Hi Thandeka,

Don't reuse the scale factor fitted to fundamentals for your zero-point energies; mix it with the harmonic one. The mixing weight can be counted off the plot below, for a rotationless Morse diatomic. Follow one photon into the molecule at $x_e=0.30$, the rightmost column of dots. It finds the molecule on the black curve and lifts it to $E_1$, just short of dissociation.

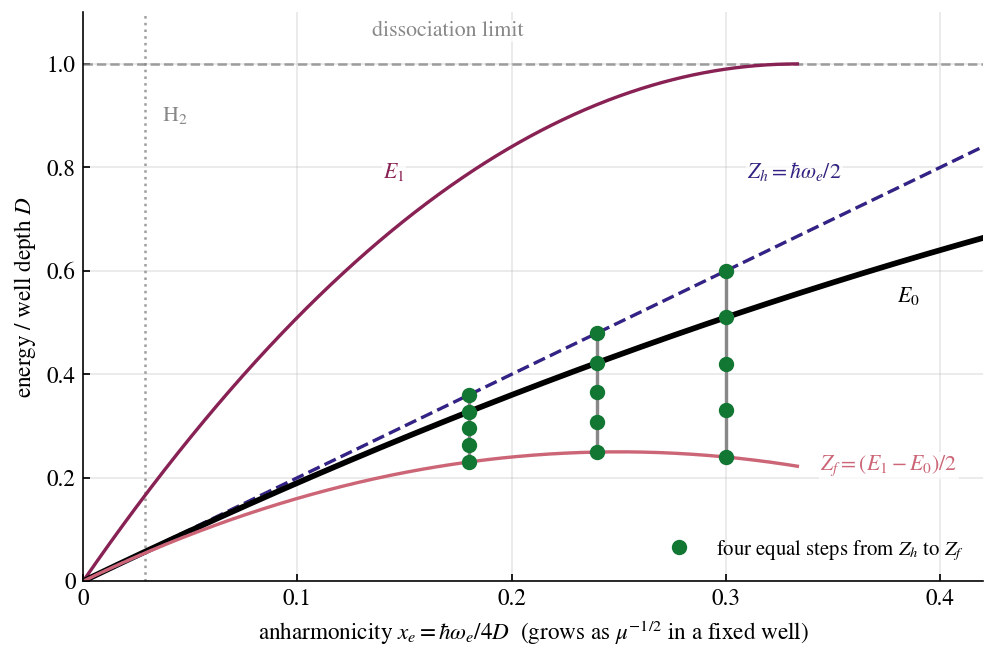

The photon brought about $0.99-0.51=0.48\,D$. Half of that, $0.24\,D$, is what even a perfect fundamentals factor would give you as zero-point energy, less than half the true $0.51\,D$. The photon's energy depends on $v=1$, which anharmonicity lowers nine times as much as $v=0$.

Now count the green steps from the dashed line down to the black curve. That count, out of four, is the weight of the fundamentals factor; the harmonic-frequency factor gets the rest. All three columns give the same count. Fit both factors to the same molecules with the same weights.

At H$_2$'s anharmonicity (dotted line) the Morse error shrinks to about 4%, still too much to ignore. The weight does depend on the shape of the well: a full-CI curve for H$_2$ gives 0.19, somewhat below the Morse value.

Best,
Mateo